# Atomic deuterium at a passivated interface: rate constants from a plateau and a rise

Atomic deuterium can do two opposite things at a Si/SiO$_2$ interface. It can passivate a bare silicon dangling bond, the $P_b$ centre, and it can strip a passivated centre of its deuterium:

$$P_b+\mathrm{D}\xrightarrow{k_1}P_b\mathrm{D},\qquad P_b\mathrm{D}+\mathrm{D}\xrightarrow{k_2}P_b+\mathrm{D}_2 .$$

This page infers $k_1$ and $k_2$ from readings of the bare-centre density, and carries the errors of the readings and calibrations through to the result.

## The data

Two samples start with every centre passivated by deuterium. Each is exposed to a constant density $n$ of atomic deuterium, at the same temperature. The bare centres per area are read twice: at an intermediate time $t$, giving $m$, and at a late time $T$, giving $P$. All values are made for this exercise and rounded as data are.

| Quantity | Run A | Run B |
|---|---|---|
| $n$ (cm$^{-3}$) | 10¹² | 4.0 × 10¹² |
| $t$ (s) | 200 | 60 |
| $m$ (cm$^{-2}$) | 7.6 × 10¹¹ | 8.3 × 10¹¹ |
| $T$ (s) | 2000 | 600 |
| $P$ (cm$^{-2}$) | 1.19 × 10¹² | 1.21 × 10¹² |

Three further data describe the errors and the scale:

- Each reading has an independent standard deviation $\sigma=$ 2 × 10¹⁰ cm$^{-2}$, rounding included.
- The total density of centres, bare plus passivated, is $N_0=$ 5.0 × 10¹² cm$^{-2}$, with a relative standard deviation $\varepsilon_N$ of 3 %. Both samples share this value and its error.
- The scale of $n$ has a relative standard deviation $\varepsilon_n$ of 10 %. The error multiplies both densities by the same factor.

The errors of the readings, of $N_0$ and of the scale of $n$ are taken as mutually independent.

## The model and its saturation

Let $b$ be the bare fraction of the centres. The premises are:

1. The centres are identical, independent and numerous, so that $b$ obeys a rate equation.
2. The density $n$ is that of atomic deuterium at the interface. It is set from outside and is proportional to the incident flux at the fixed temperature.
3. The two reactions above are the ones that change $b$, and $k_1$ and $k_2$ are positive constants.

Passivation removes bare centres at the rate $k_1nb$. Abstraction creates them at the rate $k_2n(1-b)$. Therefore

$$\frac{db}{dt}=-k_1nb+k_2n(1-b)=n\,[\,k_2-(k_1+k_2)b\,].$$

Define $K=k_1+k_2$, $s=k_2/K$ and the exposure $X=\int_0^t n\,dt'$. Since $dX=n\,dt$, the density drops out:

$$\frac{db}{dX}=-K(b-s),\qquad b(X)=s+(b_0-s)e^{-KX}.$$

Here $b_0$ is the initial bare fraction. As $X$ grows without bound, $b$ tends to

$$\boxed{\,b_\infty=\frac{k_2}{k_1+k_2}\,}$$

This limit contains neither $n$ nor $b_0$. Both reactions consume one deuterium atom, so a change of $n$ multiplies both rates by the same factor and leaves their balance where it was. The approach does depend on density: at constant $n$ its rate is $\gamma=Kn$.

At $n=0$ the equation gives $db/dt=0$, and $b$ stays at $b_0$. The saturation value therefore belongs to $n>0$ and unbounded exposure.

## What each reading can determine

For the passivated start, $b_0=0$ and

$$b=s\left(1-e^{-KX}\right)=k_2X-\tfrac12k_2KX^2+\dots$$

The plateau gives $s$, hence the ratio $k_2/k_1=s/(1-s)$. It cannot give the constants separately, because multiplying both by one factor leaves $s$ unchanged. The first term of the rise contains $k_2$ alone. A plateau reading and a reading on the rise together fix both constants.

## Inversion

Take the late reading as the plateau, $P=N_0s$. The intermediate reading is then $m=P(1-e^{-u})$ with $u=Knt$, so in run $j$

$$u_j=-\ln\!\left(1-\frac{m_j}{P_j}\right),\qquad K_j=\frac{u_j}{n_jt_j},\qquad s_j=\frac{P_j}{N_0}.$$

The rise is fixed by a ratio of two readings, so $N_0$ does not enter $K_j$.

| Inferred | Run A | Run B |
|---|---|---|
| $u_j$ | 1.02 | 1.16 |
| $K_j$ (cm$^3$/s) | 5.09 × 10⁻¹⁵ | 4.83 × 10⁻¹⁵ |
| $s_j$ | 0.238 | 0.242 |

The model assigns the same $K$ and the same $s$ to both runs, so take the means

$$K=\tfrac12(K_A+K_B),\qquad s=\tfrac12(s_A+s_B),\qquad k_1=K(1-s),\qquad k_2=Ks.$$

They give $s=$ 0.240, $K=$ 4.96 × 10⁻¹⁵ cm$^3$/s, and

- $k_1=$ 3.77 × 10⁻¹⁵ cm$^3$/s for passivation,
- $k_2=$ 1.19 × 10⁻¹⁵ cm$^3$/s for abstraction.

**Is the late reading late enough?** At time $T$ the bare density lies below the plateau by the fraction $e^{-KnT}$. With the inferred $K_j$, this shortfall is 4.5 × 10⁷ cm$^{-2}$ in run A and 1.1 × 10⁷ cm$^{-2}$ in run B, in both cases less than a hundredth of $\sigma$.

The replacement can also be avoided. In run A, $T=10t$, so the two readings obey

$$\frac{m_A}{P_A}=\frac{1-e^{-u}}{1-e^{-10u}} .$$

Its root is $u=$ 1.01786, against 1.01792 from the logarithm.

The bare-centre density $N_0b$ is plotted against time for the passivated start, at $n=$ 10¹² cm$^{-3}$ (run A) and 4.0 × 10¹² cm$^{-3}$ (run B), together with the four readings. Both curves use $N_0=$ 5.0 × 10¹² cm$^{-2}$ and the mean values $s=$ 0.240 and $K=$ 4.96 × 10⁻¹⁵ cm$^3$/s. The curve of run B rises faster, but both level off at the same plateau, and the readings lie close to the curves.

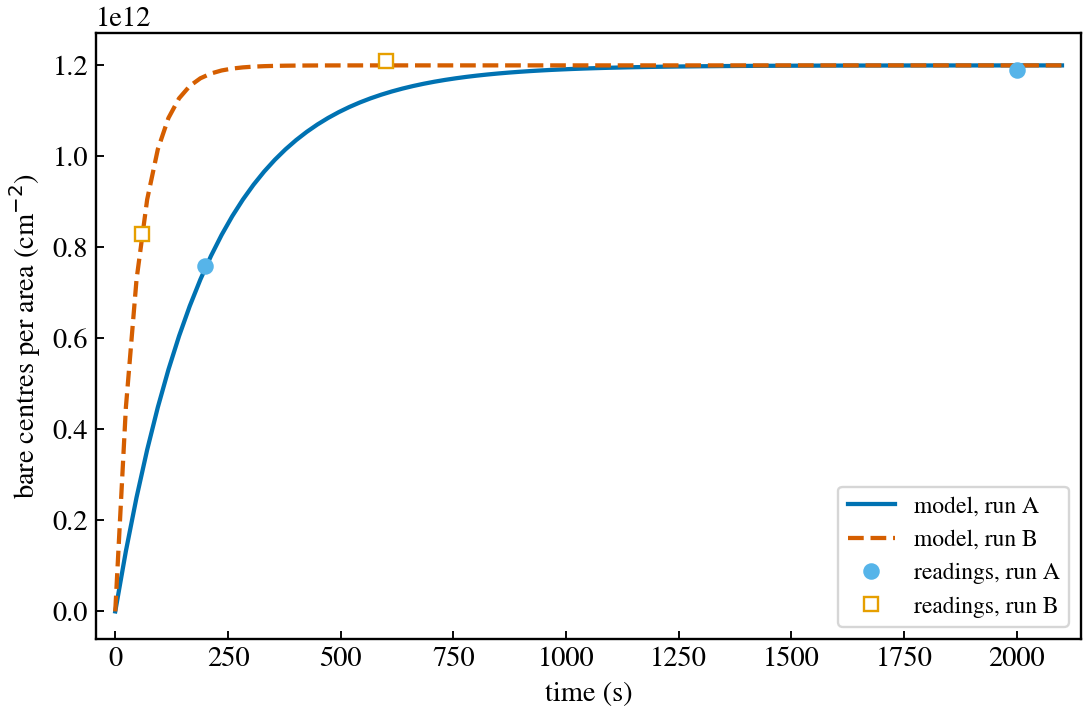

## Errors of the readings

Errors are propagated to first order. Differentiate $u=-\ln(1-m/P)$ and use $P-m=Pe^{-u}$:

$$\frac{\partial u}{\partial m}=\frac{1}{P-m}=\frac{e^u}{P},\qquad
\frac{\partial u}{\partial P}=-\frac{m}{P(P-m)}=-\frac{e^u-1}{P}.$$

With the abbreviations

$$a_j=\frac{e^{u_j}}{n_jt_jP_j},\qquad c_j=\frac{e^{u_j}-1}{n_jt_jP_j},$$

the error of one run's rate constant is

$$\delta K_j=a_j\,\delta m_j-c_j\,\delta P_j,\qquad \sigma_{K_j}=\sigma\sqrt{a_j^2+c_j^2}.$$

This gives 2.8 × 10⁻¹⁶ cm$^3$/s for run A and 2.7 × 10⁻¹⁶ cm$^3$/s for run B.

The plateau reading enters $k_1$ and $k_2$ twice, once through $K$ and once through $s$. These two contributions have to be added before squaring. From $\delta k_2=s\,\delta K+K\,\delta s$ and $\delta k_1=(1-s)\,\delta K-K\,\delta s$,

$$\delta k_2=\tfrac12\sum_j\left[s\,a_j\,\delta m_j+\left(\frac{K}{N_0}-s\,c_j\right)\delta P_j\right],$$

$$\delta k_1=\tfrac12\sum_j\left[(1-s)\,a_j\,\delta m_j-\left(\frac{K}{N_0}+(1-s)\,c_j\right)\delta P_j\right].$$

The four readings are independent, so the variances follow by squaring each coefficient:

$$\sigma_{k_2}^2=\frac{\sigma^2}{4}\sum_j\left[s^2a_j^2+\left(\frac{K}{N_0}-s\,c_j\right)^2\right],$$

$$\sigma_{k_1}^2=\frac{\sigma^2}{4}\sum_j\left[(1-s)^2a_j^2+\left(\frac{K}{N_0}+(1-s)\,c_j\right)^2\right].$$

The signs matter. A plateau read too high raises $s$ and lowers $K$. The two effects oppose each other in $k_2$ and reinforce each other in $k_1$. The standard deviations from the readings are 1.5 × 10⁻¹⁶ cm$^3$/s for $k_1$ and 4.0 × 10⁻¹⁷ cm$^3$/s for $k_2$.

For the saturation fraction, the mean of two plateau readings gives $\sigma_s=\sigma/(\sqrt2N_0)=$ 0.0028.

## Errors of the two scales

An error in $N_0$ changes $s$ but not $K$. An error in the scale of $n$ changes $K$ but not $s$. For relative errors $\delta N_0/N_0$ and $\delta n/n$,

$$\frac{\delta s}{s}=-\frac{\delta N_0}{N_0},\qquad
\frac{\delta k_2}{k_2}=-\frac{\delta N_0}{N_0}-\frac{\delta n}{n},\qquad
\frac{\delta k_1}{k_1}=\frac{s}{1-s}\frac{\delta N_0}{N_0}-\frac{\delta n}{n}.$$

Averaging the two runs does not reduce these errors, because both runs share them. The budget, as relative standard deviations in percent, is:

| Source | $s$ | $k_1$ | $k_2$ |
|---|---|---|---|
| Readings | 1.2 | 4.1 | 3.4 |
| Scale of $N_0$ | 3 | 0.95 | 3 |
| Scale of $n$ | 0 | 10 | 10 |
| Total, in quadrature | 3.2 | 11 | 11 |

The scale of $n$ is the largest entry for both rate constants. It is absent from $s$, which is the practical value of a flux-independent saturation: the balance of the two reactions can be measured without a calibrated source.

The same care applies to the ratio $\rho=k_2/k_1=s/(1-s)$. Differentiation gives

$$\frac{\delta\rho}{\rho}=\frac{1}{1-s}\,\frac{\delta s}{s}.$$

The ratio is 0.316, with a relative standard deviation of 4.2 %. Combining the totals of $k_1$ and $k_2$ in quadrature, as if they were independent, would give 15 %. That figure is wrong because the error of $n$ moves both constants by the same factor and cancels from their ratio.

## Do the two runs support the model?

Four readings were used for two parameters, so two checks remain.

**Plateau.** The model requires $P_A=P_B$. The readings differ by 2.0 × 10¹⁰ cm$^{-2}$, and the standard deviation of the difference is $\sqrt2\,\sigma=$ 2.8 × 10¹⁰ cm$^{-2}$.

**Approach rate.** The model requires $K_A=K_B$. The values differ by 2.6 × 10⁻¹⁶ cm$^3$/s, and the standard deviation of the difference is 3.8 × 10⁻¹⁶ cm$^3$/s.

Both differences are smaller than one standard deviation. The common scale errors do not disturb either comparison: a factor in $N_0$ leaves $P_A$ and $P_B$ as they are, and a factor in $n$ multiplies $K_A$, $K_B$ and their error alike.

### A loss that does not need deuterium atoms

The data can also be compared with a definite alternative. Add a dissociation of $P_b\mathrm{D}$ with a rate $\kappa$ that does not depend on $n$. Then

$$\frac{db}{dt}=-k_1nb+(k_2n+\kappa)(1-b),$$

and the approach rate and plateau become

$$\gamma=(k_1+k_2)n+\kappa,\qquad b_\infty=\frac{k_2n+\kappa}{(k_1+k_2)n+\kappa}.$$

Now the plateau depends on $n$. Its excess over the former value is

$$b_\infty-\frac{k_2}{k_1+k_2}=\frac{k_1}{k_1+k_2}\,\frac{\kappa}{(k_1+k_2)n+\kappa},$$

which is positive for $\kappa>0$ and falls as $n$ rises. Flux independence is thus a consequence of premise 3.

The product $r=\gamma b_\infty=k_2n+\kappa$ is a straight line in $n$. Each run supplies one point, $r_j=u_jP_j/(t_jN_0)$, and the intercept and slope are

$$\kappa=\frac{n_Br_A-n_Ar_B}{n_B-n_A},\qquad k_2=\frac{r_B-r_A}{n_B-n_A}.$$

The derivatives of $u$ found above give the error of each point:

$$\sigma_{r_j}=\frac{\sigma}{N_0t_j}\sqrt{e^{2u_j}+\left(e^{u_j}-1-u_j\right)^2}.$$

The two points are independent as far as the readings go, so

$$\sigma_\kappa=\frac{\sqrt{n_B^2\sigma_{r_A}^2+n_A^2\sigma_{r_B}^2}}{n_B-n_A}.$$

The intercept is $\kappa=$ 5.8 × 10⁻⁵ s$^{-1}$, with a standard deviation of 1.1 × 10⁻⁴ s$^{-1}$ from the readings. The data are compatible with $\kappa=0$.

Allowing for $\kappa$ has a price. The slope gives $k_2=$ 1.15 × 10⁻¹⁵ cm$^3$/s with a reading error of 7.7 × 10⁻¹⁷ cm$^3$/s, larger than the error obtained with $\kappa=0$ as a premise.

## Planning the next run

**When to take the intermediate reading.** In one run with equal errors of $m$ and $P$, the relative error of $K_j$ is

$$\frac{\sigma_{K_j}}{K_j}=\frac{\sigma}{P_j}\,\frac{\sqrt{g(u)}}{u},\qquad g(u)=e^{2u}+(e^u-1)^2=2e^{2u}-2e^u+1 .$$

It diverges for $u\to0$, where the reading has hardly risen, and for $u\to\infty$, where it has merged with the plateau. Setting the derivative of $g/u^2$ to zero gives $ug'=2g$, or

$$u\left(2e^{2u}-e^u\right)=2e^{2u}-2e^u+1 .$$

The left side minus the right side starts at $-1$ for $u=0$. Its derivative is $e^u[e^u(4u-2)+1-u]$. The bracket starts at $-1$ and increases with $u$, so the difference first falls and then rises, and it has one positive root. That root is $u=$ 0.844. Both runs above read $m$ later than this, and a reading at $u=$ 0.844 would have lowered the error of $K_j$.

**How long to wait for the plateau.** Take two samples, one initially bare and one initially passivated, with the same exposure. The difference of their bare fractions is $e^{-KX}$. To bring it down to $\eta$, the exposure must reach

$$X_\eta=\frac{\ln(1/\eta)}{K}.$$

For $\eta$ equal to 1 %, this is 9.29 × 10¹⁴ s/cm$^3$, or 929 s at the density of run A. At the density of run B the time is four times shorter, and the final bare fraction is the same.

## Result to carry away

With the two-reaction model and the total errors of the budget:

- $s=$ 0.240 ± 0.0077
- $k_1=$ (3.77 ± 0.41) $\times10^{-15}$ cm$^3$/s
- $k_2=$ (1.19 ± 0.13) $\times10^{-15}$ cm$^3$/s

These constants describe deuterium atoms acting on bare centres ($k_1$) and on deuterium-passivated centres ($k_2$). If another isotope multiplied both constants by one common factor, the saturation would stay at $s$ and the approach rate would change by that factor. If it changed their ratio, the saturation would move.